\section*{Dissymmetry factor in absorption and circularly polarised luminescence}

\subsection*{Statement}

Let $l$ and $u$ be the lower and upper electronic states of a transition. Let $A_L,A_R$ be the absorption coefficients for left and right circularly polarised light, and $I_L,I_R$ the corresponding photon emission rates into a fixed direction. The dissymmetry factors are
\begin{equation}
g_{\mathrm{abs}}=\frac{2(A_L-A_R)}{A_L+A_R},\qquad
g_{\mathrm{lum}}=\frac{2(I_L-I_R)}{I_L+I_R}.
\label{def}
\end{equation}
Write $\boldsymbol\mu_{ul}=\langle u|\boldsymbol\mu|l\rangle$ and $\mathbf m_{ul}=\langle u|\mathbf m|l\rangle$ for the electric and magnetic transition moments in SI units. Under the premises below, both factors have the form
\begin{equation}
g=\frac{4\mathcal R}{\mathcal D},\qquad
\mathcal R=\frac1c\,\mathrm{Im}\,(\boldsymbol\mu_{lu}\cdot\mathbf m_{ul}),\qquad
\mathcal D=|\boldsymbol\mu_{ul}|^2+\frac{|\mathbf m_{ul}|^2}{c^2}.
\label{main}
\end{equation}
The moments are taken at the equilibrium geometry of $l$ for absorption and of $u$ for emission.

For nondegenerate states of a system with an even number of electrons and no static magnetic field, the phases can be chosen so that $\boldsymbol\mu_{ul}=\mathbf p$ and $\mathbf m_{ul}=ic\,\mathbf q$, with real vectors $\mathbf p$ and $\mathbf q$. If both are nonzero and enclose the angle $\theta$, then
\begin{equation}
g=\frac{4|\mathbf p||\mathbf q|\cos\theta}{|\mathbf p|^2+|\mathbf q|^2}
=\frac{4r\cos\theta}{1+r^2},\qquad r=\frac{|\mathbf q|}{|\mathbf p|}.
\label{real}
\end{equation}
In every case $|g|\le 2$. For real $\mathbf p,\mathbf q$ the value $+2$ requires $\mathbf q=\mathbf p$, and the value $-2$ requires $\mathbf q=-\mathbf p$.

Equality $g_{\mathrm{lum}}=g_{\mathrm{abs}}$ for the same pair of states follows if $r$ and $\theta$ are the same at the two geometries. Unchanged moments are therefore sufficient for equality, but not necessary.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Absorption and spontaneous emission are one-photon processes, treated by first-order perturbation theory with the interaction $-\boldsymbol\mu\cdot\mathbf E-\mathbf m\cdot\mathbf B$. Higher multipoles are left out, and the multipole origin is fixed. The fields are those of vacuum.
\item The absorbing or emitting molecules are oriented isotropically.
\item The electronic moments are constant over the nuclear motion about the initial equilibrium geometry (Condon approximation). Vibrational overlaps, populations, photon state densities and line shapes then enter as a non-negative weight that is the same for both circular polarisations.
\item Light travels along the unit vector $\mathbf n$. With unit vectors $\mathbf x,\mathbf y$ such that $\mathbf x\times\mathbf y=\mathbf n$, and time factor $e^{-i\omega t}$, the polarisation vectors are
\begin{equation}
\mathbf e_{\pm}=\frac{\mathbf x\pm i\mathbf y}{\sqrt2}.
\label{pol}
\end{equation}
The upper sign denotes left circular polarisation: the field turns counterclockwise for an observer who faces the source.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the absorption amplitude.}
In a plane wave $\mathbf B=\mathbf n\times\mathbf E/c$. Since $\mathbf n\times\mathbf x=\mathbf y$ and $\mathbf n\times\mathbf y=-\mathbf x$,
\begin{equation}
\mathbf n\times\mathbf e_\pm=\frac{\mathbf y\mp i\mathbf x}{\sqrt2}=\mp i\,\mathbf e_\pm .
\label{helicity}
\end{equation}
The part of the interaction that varies as $e^{-i\omega t}$ drives $l\to u$. Apart from a factor common to both polarisations, its matrix element is
\begin{equation}
\mathbf e_\pm\cdot\boldsymbol\mu_{ul}
+\frac1c(\mathbf n\times\mathbf e_\pm)\cdot\mathbf m_{ul}
=\mathbf e_\pm\cdot\mathbf v_\pm,\qquad
\mathbf v_\pm=\boldsymbol\mu_{ul}\mp\frac{i}{c}\mathbf m_{ul}.
\label{amp}
\end{equation}

\paragraph{Step 2: the orientation average.}
Let a rotation $Q$ turn the molecule, so that $\mathbf v$ becomes $Q\mathbf v$. The averaged matrix $\langle (Q\mathbf v)(Q\mathbf v)^\dagger\rangle$ commutes with every rotation, because the distribution is isotropic. By Schur's lemma it is a multiple of the unit matrix. Its trace is $|\mathbf v|^2$, so the multiple is $|\mathbf v|^2/3$. For a unit vector $\mathbf e$ this gives
\begin{equation}
\langle|\mathbf e\cdot Q\mathbf v|^2\rangle=\frac{|\mathbf v|^2}{3}.
\label{avg}
\end{equation}
The absorption coefficients are therefore $A_{L,R}=K|\mathbf v_\pm|^2$ with one common constant $K>0$.

\paragraph{Step 3: the rotatory term.}
Expansion of the square gives
\begin{align}
|\mathbf v_\pm|^2
&=|\boldsymbol\mu_{ul}|^2+\frac{|\mathbf m_{ul}|^2}{c^2}
+\frac2c\,\mathrm{Re}\,(\mp i\,\boldsymbol\mu_{ul}^*\cdot\mathbf m_{ul})\nonumber\\
&=\mathcal D\pm2\mathcal R .
\label{square}
\end{align}
The second line uses $\mathrm{Re}(-iz)=\mathrm{Im}\,z$ and $\boldsymbol\mu_{ul}^*=\boldsymbol\mu_{lu}$, which holds because $\boldsymbol\mu$ is Hermitian. The difference of the two squares is $4\mathcal R$ and their sum is $2\mathcal D$. Insertion into \eqref{def} yields $g_{\mathrm{abs}}=4\mathcal R/\mathcal D$.

\paragraph{Step 4: emission.}
The creation part of the quantised field contains $\mathbf e_\pm^*$ and $\mathbf n\times\mathbf e_\pm^*$. The conjugate of \eqref{helicity} is $\mathbf n\times\mathbf e_\pm^*=\pm i\mathbf e_\pm^*$. The amplitude for $u\to l$ is then proportional to
\begin{equation}
\mathbf e_\pm^*\cdot\left(\boldsymbol\mu_{lu}\pm\frac ic\mathbf m_{lu}\right)
=\mathbf e_\pm^*\cdot\mathbf v_\pm^* ,
\label{emit}
\end{equation}
because $\boldsymbol\mu_{lu}=\boldsymbol\mu_{ul}^*$ and $\mathbf m_{lu}=\mathbf m_{ul}^*$. The average \eqref{avg} gives $I_{L,R}=K'|\mathbf v_\pm|^2$ with a common constant $K'>0$. Hence $g_{\mathrm{lum}}$ has the form \eqref{main}, including its sign. The moments now belong to the equilibrium geometry of $u$, from which the emission starts.

\paragraph{Step 5: real vectors.}
Let $\mathcal T$ be time reversal. For an even number of electrons $\mathcal T^2=1$, and a nondegenerate state can be given a phase such that $\mathcal T|u\rangle=|u\rangle$; the same holds for $l$. If an operator obeys $\mathcal T O\mathcal T^{-1}=\tau O$ with $\tau=\pm1$, antiunitarity gives
\begin{equation}
\langle u|O|l\rangle^*=\langle \mathcal Tu|\mathcal T O l\rangle
=\tau\langle u|O|l\rangle .
\label{time}
\end{equation}
The electric moment has $\tau=+1$, so its matrix element is real. The magnetic moment has $\tau=-1$, so its matrix element is imaginary. This justifies $\boldsymbol\mu_{ul}=\mathbf p$ and $\mathbf m_{ul}=ic\,\mathbf q$. Substitution gives $\mathbf v_\pm=\mathbf p\pm\mathbf q$, $\mathcal R=\mathbf p\cdot\mathbf q$ and $\mathcal D=|\mathbf p|^2+|\mathbf q|^2$, which is \eqref{real}.

\paragraph{Step 6: the bound.}
From Steps 3 and 4,
\begin{equation}
g=2\,\frac{|\mathbf v_+|^2-|\mathbf v_-|^2}{|\mathbf v_+|^2+|\mathbf v_-|^2}.
\label{bound}
\end{equation}
Both squares are non-negative and their sum is positive for a transition with a nonzero moment. The quotient lies between $-1$ and $1$, so $|g|\le2$. The value $g=2$ occurs if and only if $\mathbf v_-=0$, and $g=-2$ if and only if $\mathbf v_+=0$. For real vectors these conditions are $\mathbf q=\mathbf p$ and $\mathbf q=-\mathbf p$: equal magnitudes, with parallel or antiparallel directions.

At fixed $\theta$ the dependence on the magnitudes follows from
\begin{equation}
\frac{d}{dr}\,\frac{4r}{1+r^2}=\frac{4(1-r^2)}{(1+r^2)^2}.
\label{slope}
\end{equation}
The factor $4r/(1+r^2)$ rises up to $r=1$, where it equals 2, and falls beyond. It is unchanged when $r$ is replaced by $1/r$.

\paragraph{Step 7: several lines.}
Let lines $k$ with orthogonal final states, or with incoherently populated initial states, contribute at the same frequency or within the same integration range. Their probabilities add with weights $W_k\ge0$ that are common to both polarisations:
\begin{equation}
g=\frac{4\sum_kW_k\mathcal R_k}{\sum_kW_k\mathcal D_k}
=\frac{\sum_kW_k\mathcal D_k\,g_k}{\sum_kW_k\mathcal D_k}.
\label{band}
\end{equation}
The total $g$ is a weighted mean of the $g_k$ and also obeys $|g|\le2$. Lines of opposite sign reduce its magnitude.

\paragraph{Step 8: absorption against emission.}
By \eqref{real}, the $g$ of a single line depends on $r$ and $\theta$ alone. If relaxation leaves both unchanged, $g_{\mathrm{lum}}=g_{\mathrm{abs}}$, even if both moments are scaled by a common factor. The converse fails: a change from $r$ to $1/r$ at fixed $\theta$ alters the moments when $r\ne1$ but leaves $g$ as it was. This completes the proof.

\subsection*{Illustration: two emission lines of a chiral Eu$^{3+}$ complex}

The model compares one ligand-field line of $^5D_0\to{}^7F_1$ (line A) with one of $^5D_0\to{}^7F_2$ (line B). The ion has the configuration $4f^6$, an even number of electrons, and the ligand-field levels are taken as nondegenerate. Equation \eqref{real} therefore applies to each line. The multipole origin is the Eu nucleus.

\paragraph{Why the complex must be chiral.}
Suppose the emitting complex had an improper symmetry operation with orthogonal matrix $M$, $\det M=-1$. Each nondegenerate, time-reversal-invariant state would be multiplied by $+1$ or $-1$; let $\chi$ be the product of the two signs. The polar vector would obey $\mathbf p=\chi M\mathbf p$ and the axial vector $\mathbf q=-\chi M\mathbf q$. Then $\mathbf p\cdot\mathbf q=-(M\mathbf p)\cdot(M\mathbf q)=-\mathbf p\cdot\mathbf q$, so that $\mathcal R=0$. A chiral complex has no such operation, and $\mathcal R$ may differ from zero.

\paragraph{Magnetic moments.}
The magnetic moment operator is a vector, that is, a tensor of rank 1 with respect to the total angular momentum $J$. The emitting state is taken as pure $J=0$. By the Wigner--Eckart theorem, its magnetic matrix elements vanish unless the final state contains $J=1$. Spin--orbit coupling is taken to mix states of different spin within each $J$, which permits a nonzero moment between the levels labelled $^5D_0$ and $^7F_1$.

Let $|1\rangle$ and $|2\rangle$ be time-reversal-invariant component states of $^7F_1$ and $^7F_2$. The ligand field mixes them with a real amplitude $\eta$:
\begin{equation}
|A\rangle=\sqrt{1-\eta^2}\,|1\rangle-\eta|2\rangle,\qquad
|B\rangle=\eta|1\rangle+\sqrt{1-\eta^2}\,|2\rangle .
\label{mix}
\end{equation}
Magnetic moments are calculated from these $4f^6$ states. If $\mathbf q_0$ is the reduced magnetic vector belonging to $|1\rangle$, the vanishing contribution of $|2\rangle$ leaves
\begin{equation}
\mathbf q_A=\sqrt{1-\eta^2}\,\mathbf q_0,\qquad
\mathbf q_B=\eta\,\mathbf q_0 .
\label{magnetic}
\end{equation}

\paragraph{Assumed parameters.}
The magnetic transition moment $c|\mathbf q_0|$ is assumed to be 0.2 Bohr magnetons, and the mixing amplitude is assumed to be $\eta=$ 0.1. The electric moments, which contain the odd-parity admixtures due to the ligands, are assumed to be $|\mathbf p_A|=$ 0.5 mD and $|\mathbf p_B|=$ 5 mD, where 1 mD is one thousandth of a debye. For both lines $\cos\theta=$ 0.5 is assumed. All moments refer to the relaxed geometry of $^5D_0$.

\paragraph{Results.}
Equations \eqref{magnetic} and \eqref{real} give the following values. The left-polarised photon fraction follows from \eqref{def} as $I_L/(I_L+I_R)=1/2+g_{\mathrm{lum}}/4$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Line A ($^7F_1$) & Line B ($^7F_2$)\\
\hline
$|\mathbf q|$ (mD) & 1.85 & 0.185\\
$r=|\mathbf q|/|\mathbf p|$ & 3.69 & 0.0371\\
$\mathcal R$ (mD$^2$) & 0.461 & 0.464\\
$\mathcal D$ (mD$^2$) & 3.66 & 25.0\\
$g_{\mathrm{lum}}$ & 0.505 & 0.0741\\
Left-polarised photons (per cent) & 62.6 & 51.9\\
\hline
\end{tabular}
\end{center}

The two rotatory strengths $\mathcal R$ agree within one per cent, yet the dissymmetry factor of line A is 6.81 times that of line B. In this model the contrast comes from the denominator $\mathcal D$: the larger electric moment of line B adds intensity that is shared equally between the two polarisations.

Line A has $r>1$ and line B has $r<1$. By \eqref{slope}, a larger electric moment at fixed $\mathbf q$ and $\theta$ would therefore first raise $g_{\mathrm{lum}}$ of line A, up to $2\cos\theta=$ 1 at $|\mathbf p_A|=|\mathbf q_A|$, whereas it would lower that of line B. Reaching the bound of 2 would require, in addition to equal magnitudes, parallel vectors $\mathbf p$ and $\mathbf q$.

How far are the two lines from the largest dissymmetry factor that their moments could give? The plot shows $g$ from \eqref{real} against $r$ for the assumed $\cos\theta=$ 0.5 and for parallel vectors, $\cos\theta=1$, with the ratios of lines A and B marked. The two lines lie on opposite sides of the maximum at $r=1$, line B much farther from it on the logarithmic scale, and only the curve for parallel vectors reaches 2.

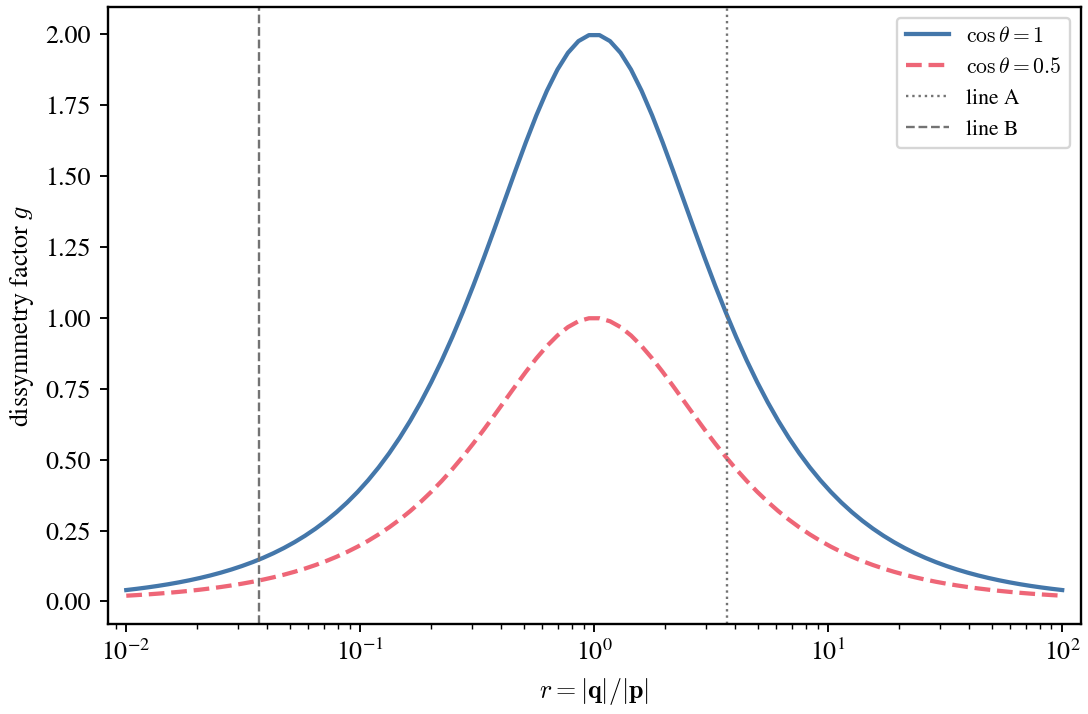

